## Problem

**Lecturer:** A three-phase, multi-pinned-phase imager has a buried channel: a uniformly doped n-type layer of depth $d$ on a uniformly doped p-type substrate, covered by an oxide and the gates. The p-type channel stops along the sides of the channel are tied to the substrate and can supply holes to the surface. Two phases of each pixel, the storage phases S, collect electrons. Under the third, the barrier phase B, an acceptor implant lowers the net donor density uniformly by $f$ = 20 percent and leaves $d$ unchanged. The device is a model, and every value in this table is assumed.

| Parameter | Assumed value |
|---|---|
| Net donor density $N_d$ under the storage phases | 3 × 10¹⁶ cm⁻³ |
| Substrate acceptor density $N_a$ | 10¹⁵ cm⁻³ |
| Depth $d$ of the n-type layer | 500 nm |
| Oxide thickness $t_{ox}$ | 50 nm |
| Relative permittivity of the semiconductor, $\varepsilon_s/\varepsilon_0$ | 12 |
| Relative permittivity of the oxide, $\varepsilon_{ox}/\varepsilon_0$ | 4 |
| Storage area $A$ of one pixel | 50 µm² |
| Temperature $T$ | 300 K |

During the exposure all gates are held at $V_G$ = −7 V.

1. Derive the potential maximum of the empty channel when holes hold the surface at substrate potential, and evaluate it under both kinds of phase.
2. Find the gate voltage at which each phase becomes pinned and the hole density at its surface during the exposure. What changes if the oxide is twice as thick?
3. Find the barrier between pixels and the number of electrons that fills a well to the level of that barrier.
4. Find how the channel potentials and the barrier shift if both surfaces are held at an assumed offset of −0.2 V instead of zero.

## Premises

**Student:** "Substrate potential" is ambiguous. It could be a contact voltage or an electrostatic potential, and at a junction those differ by the built-in potential.

**Lecturer:** Here $\phi(x)$ is the electrostatic potential, with its zero in the neutral substrate, so the built-in potential is included in it. The depth $x$ runs from the oxide interface into the semiconductor, and $q$ is the positive elementary charge. An electron has potential energy $-q\phi$ and therefore collects at the maximum of $\phi$. We quote $V_G$ as the potential of the gate side of the oxide on the same scale, which absorbs any work-function difference.

We use four premises.

- Each phase is treated in one dimension, without fringing fields.
- The dopants are fully ionised and depletion regions have sharp edges. The empty n-type layer is depleted throughout, and the substrate is thicker than its own depletion region.
- The oxide and the interface carry no fixed or trapped charge.
- Surface holes form a sheet of zero thickness with charge $\sigma\ge 0$ per unit area. The sheet is absent while the surface potential $\phi_s=\phi(0)$ is positive, and it takes whatever charge is needed to keep $\phi_s$ from falling below zero.

**Student:** The last premise looks suspicious. A maximum of $\phi$ is a barrier for holes. How do they get from the substrate to the surface?

**Lecturer:** They enter sideways from the channel stops, which are at $\phi=0$, and so need not cross the maximum. A hole has potential energy $+q\phi$. A surface with $\phi_s>0$ repels holes into the stops, whereas a surface with $\phi_s<0$ draws them in, and their charge raises it again. The n-type surface covered with holes is what we call inverted, or pinned.

## Part 1: the pinned potential

**Lecturer:** Let the depletion region extend a distance $x_p$ into the substrate. Poisson's equation reads

$$\frac{d^2\phi}{dx^2}=-\frac{qN_d}{\varepsilon_s}\quad(0<x<d),\qquad \frac{d^2\phi}{dx^2}=+\frac{qN_a}{\varepsilon_s}\quad(d<x<d+x_p),$$

with $\phi$ and $d\phi/dx$ continuous at $x=d$ and both zero at $x=d+x_p$. Call the maximum $\phi_m$ and its depth $x_m$, with $0<x_m<d$. The field vanishes there, so within the n-type layer

$$\phi(x)=\phi_m-\frac{qN_d}{2\varepsilon_s}(x-x_m)^2 .$$

At the surface this gives

$$\phi_m-\phi_s=\frac{qN_d}{2\varepsilon_s}\,x_m^2 . \tag{1}$$

**Student:** Then I set $\phi_s=0$, put the maximum at the junction, and get $qN_dd^2/2\varepsilon_s$. Why is there more to do?

**Lecturer:** Because the field at the junction is not zero. The potential has to come back down to zero on the substrate side, and the field that brings it down starts on donors. The field vanishes at both $x_m$ and $d+x_p$, so by Gauss's law the charge between those planes sums to zero:

$$N_ax_p=N_d(d-x_m).$$

Adding the potential drops on the two sides of the junction gives

$$\phi_m=\frac{qN_d}{2\varepsilon_s}(d-x_m)^2+\frac{qN_a}{2\varepsilon_s}x_p^2=\frac{qN_d}{2\varepsilon_s}\,\frac{(d-x_m)^2}{\gamma^2},\qquad \gamma=\sqrt{\frac{N_a}{N_a+N_d}} . \tag{2}$$

Name your expression $\phi_0=qN_dd^2/2\varepsilon_s$. Equation (1) says $x_m/d=\sqrt{(\phi_m-\phi_s)/\phi_0}$, and equation (2) says $(d-x_m)/d=\gamma\sqrt{\phi_m/\phi_0}$. These two fractions add up to one, so

$$\sqrt{\phi_m-\phi_s}+\gamma\sqrt{\phi_m}=\sqrt{\phi_0} . \tag{3}$$

Now let the holes hold $\phi_s=0$. The maximum takes its pinned value and position,

$$\boxed{\;\phi_{\rm pin}=\frac{qN_dd^2/2\varepsilon_s}{\left[1+\sqrt{N_a/(N_a+N_d)}\right]^2}\;},\qquad x_m=\frac{d}{1+\gamma} . \tag{4}$$

**Student:** So my answer is the limit $N_a\to0$, where $\gamma\to0$. And for $N_a\to\infty$ I get $\gamma\to1$, $x_m=d/2$ and $\phi_0/4$, which is a charged slab with both faces at zero potential.

**Lecturer:** Yes. Now insert the data for a storage phase, where $\varepsilon_s$ = 1.06 × 10⁻¹⁰ C/(V m):

$\phi_0$ = (1.60 × 10⁻¹⁹ C)(3.0 × 10²² m⁻³)(5.0 × 10⁻⁷ m)² / [2 × 1.06 × 10⁻¹⁰ C/(V m)] = 5.65 V.

The numerator is in C/m and the denominator in C/(V m), which leaves volts. With $\gamma$ = 0.180,

$\phi_{\rm pin}$ = 5.65 V / (1 + 0.180)² = 4.06 V.

For the barrier phase, replace $N_d$ by $(1-f)N_d$ in both $\phi_0$ and $\gamma$.

| Quantity | Storage phase | Barrier phase |
|---|---|---|
| Net donor density (cm⁻³) | 3.0 × 10¹⁶ | 2.4 × 10¹⁶ |
| $\gamma$ | 0.180 | 0.200 |
| $\phi_0$ (V) | 5.65 | 4.52 |
| $x_m$ (nm) | 424 | 417 |
| $x_p$ (µm) | 2.28 | 2 |
| $\phi_{\rm pin}$ (V) | 4.06 | 3.14 |

## Part 2: what the gate does

**Student:** Equation (4) contains neither $V_G$ nor $t_{ox}$. If I make the gate more negative, I put more charge on it. That charge has to affect something.

**Lecturer:** It changes the hole sheet. Define the oxide capacitance per unit area, $C_{ox}=\varepsilon_{ox}/t_{ox}$. The electric displacement along $+x$ is $C_{ox}(V_G-\phi_s)$ in the oxide and $-qN_dx_m$ just inside the semiconductor. Its jump at the interface equals the sheet charge:

$$\sigma=C_{ox}(\phi_s-V_G)-qN_dx_m . \tag{5}$$

Start with no holes, $\sigma=0$. Taking $\phi_s$ from (1) and (2) gives

$$V_G=\frac{qN_d}{2\varepsilon_s}\left[\frac{(d-x_m)^2}{\gamma^2}-x_m^2\right]-\frac{qN_dx_m}{C_{ox}} , \tag{6}$$

in which the first term is $\phi_s$. Both terms decrease as $x_m$ increases between $0$ and $d$. Lowering the gate voltage therefore pushes the maximum deeper, lowers $\phi_m$ by (2), and lowers $\phi_s$. The surface reaches zero when $x_m=d/(1+\gamma)$, at the gate voltage

$$V_{\rm pin}=-\frac{qN_dd}{(1+\gamma)\,C_{ox}} . \tag{7}$$

Below that voltage $\phi_s$ stays at zero, so (3) fixes $\phi_m$ and (1) fixes $x_m$. Equation (5) becomes

$$\sigma=C_{ox}(V_{\rm pin}-V_G),\qquad V_G\le V_{\rm pin} . \tag{8}$$

Each additional negative charge on the gate is matched by one additional hole, and the field below the sheet does not change.

**Student:** Then the oxide does matter. It decides whether (4) applies at all.

**Lecturer:** It sets the threshold, while the doping profile and $\varepsilon_s$ set the saturated value. Here $C_{ox}$ = 7.08 × 10⁻⁴ C/(V m²). For a storage phase $qN_dx_m$ = 0.00204 C/m², so

$V_{\rm pin}^S$ = −(0.00204 C/m²) / [7.08 × 10⁻⁴ C/(V m²)] = −2.88 V.

The barrier phase has $qN_dx_m$ = 0.00160 C/m² and $V_{\rm pin}^B$ = −2.26 V. It pins first as the gates go negative, so the storage phases set the condition for pinning the whole pixel. The exposure voltage of −7 V meets that condition. By (8) the hole densities $\sigma/q$ are 1.82 × 10¹² cm⁻² under the storage gates and 2.09 × 10¹² cm⁻² under the barrier gate.

Doubling the oxide thickness halves $C_{ox}$ and moves the thresholds to −5.75 V and −4.52 V. Both phases are still pinned at −7 V. The hole densities fall to 2.76 × 10¹¹ cm⁻² and 5.47 × 10¹¹ cm⁻², and both channel potentials keep their values.

**Student:** If the gates have lost control of the channel, how can they move charge out afterwards?

**Lecturer:** They regain control above $V_{\rm pin}$. There you solve the quadratic (6) for its root between $0$ and $d$ and insert that root in (2). With the original oxide, the maxima of the empty channel are these:

| $V_G$ (V) | $\phi_m$, storage (V) | $\phi_m$, barrier (V) | Pinned phases |
|---|---|---|---|
| 1 | 7.29 | 5.81 | none |
| −1 | 5.60 | 4.15 | none |
| −2.5 | 4.37 | 3.14 | barrier |
| −4 | 4.06 | 3.14 | all |
| −7 | 4.06 | 3.14 | all |

Raise the barrier gate to 1 V while its neighbours stay pinned. Its maximum of 5.81 V then exceeds their 4.06 V, so the barrier has become a well that draws electrons in.

The maximum $\phi_m$ of the empty channel is plotted against $V_G$ for both kinds of phase, with the original 50 nm oxide, whose thresholds are marked, and with a 100 nm oxide over the same doping profiles. Each curve falls as the gate goes negative until its phase pins, and then stays flat at 4.06 V for a storage phase or 3.14 V for the barrier phase. The thicker oxide moves the knees to more negative voltages but leaves the two plateaus where they are.

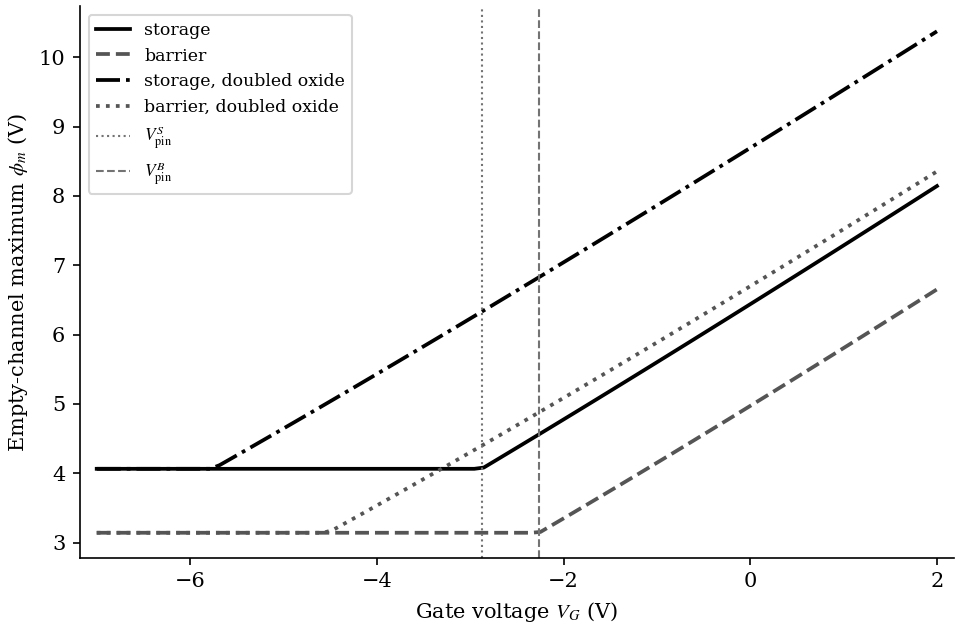

## Part 3: barrier and capacity

**Student:** Why have an implant? I could make a barrier by driving one gate more negative than the others.

**Lecturer:** Not with all three phases pinned. Without the implant, (4) gives the same potential under each of them, whatever their separate gate voltages are. With the implant the barrier is

$\Delta\phi=\phi_{\rm pin}^S-\phi_{\rm pin}^B$ = 4.064 V − 3.142 V = 0.922 V.

The energy step $q\,\Delta\phi$ for an electron is 35.7 times $k_BT$, where $k_B$ is Boltzmann's constant.

**Student:** That is 22.7 percent of the storage potential, but the doping fell by 20 percent. Isn't $\phi_{\rm pin}$ proportional to $N_d$?

**Lecturer:** $\phi_0$ is, but $\gamma$ depends on $N_d$ too:

$$\frac{\phi_{\rm pin}^B}{\phi_{\rm pin}^S}=(1-f)\left(\frac{1+\gamma_S}{1+\gamma_B}\right)^2 .$$

Fewer donors mean a larger $\gamma$ and a shallower maximum. The squared factor is 0.966, which brings the ratio down to 0.773.

**Student:** All of that is for an empty channel. Stored electrons will change the potential.

**Lecturer:** They will. With sharp depletion edges, $n_s$ electrons per unit area neutralise a slab of width $w=n_s/N_d$ around the maximum. The slab is free of field, so the potential is flat across it. The two depleted parts of the n-type layer obey the same equations as before, but their widths now add up to $d-w$. Replacing $d$ by $d-w$ in (4) gives

$$\phi_{\rm well}=\phi_{\rm pin}^S\left(1-\frac{n_s}{N_dd}\right)^2 . \tag{9}$$

The depleted width next to the surface shrinks to $(d-w)/(1+\gamma_S)$. By (5) the hole charge then grows, so the surface stays pinned as the well fills.

Define the capacity electrostatically, with no thermal escape, by $\phi_{\rm well}=\phi_{\rm pin}^B$. Then

$$n_{s,\max}=N_dd\left(1-\sqrt{\phi_{\rm pin}^B/\phi_{\rm pin}^S}\right) . \tag{10}$$

In numbers, $n_{s,\max}$ = (1.50 × 10¹² cm⁻²)(0.121) = 1.81 × 10¹¹ cm⁻². Over the storage area of 50 µm² this is $An_{s,\max}$ = 9.06 × 10⁴ electrons.

## Part 4: an offset at the surface

**Student:** I still object to $\phi_s=0$. Holes in equilibrium with the substrate share its Fermi level, and that does not make the potentials equal. With Boltzmann statistics their volume density at the surface is $N_a\exp(-q\phi_s/k_BT)$, so a density above $N_a$ needs a negative $\phi_s$.

**Lecturer:** Correct. Our fourth premise replaces that exponential by a sharp threshold at zero. In your formula the offset of −0.2 V corresponds to 2300 times $N_a$. Keep the thin sheet, but put its threshold at that offset. Equation (3) holds for a nonzero $\phi_s$ as well, and differentiating it gives

$$\frac{d\phi_m-d\phi_s}{\sqrt{\phi_m-\phi_s}}+\gamma\,\frac{d\phi_m}{\sqrt{\phi_m}}=0 .$$

At $\phi_s=0$ this reduces to $d\phi_m/d\phi_s=1/(1+\gamma)$. To first order in the offset, therefore,

$$\phi_m=\phi_{\rm pin}+\frac{\phi_s}{1+\gamma} . \tag{11}$$

The storage maximum shifts by -169.5 mV and the barrier maximum by -166.7 mV.

**Student:** So the two potentials move almost together, and for a common offset the barrier changes by the difference,

$$\phi_s\left(\frac{1}{1+\gamma_S}-\frac{1}{1+\gamma_B}\right).$$

**Lecturer:** That difference is −2.9 mV, less than one percent of the model's barrier of 0.922 V. Equation (3) contains neither $V_G$ nor $t_{ox}$, so for any fixed value at which the holes hold the surface, the empty-channel maximum is independent of both for as long as the hole sheet is present.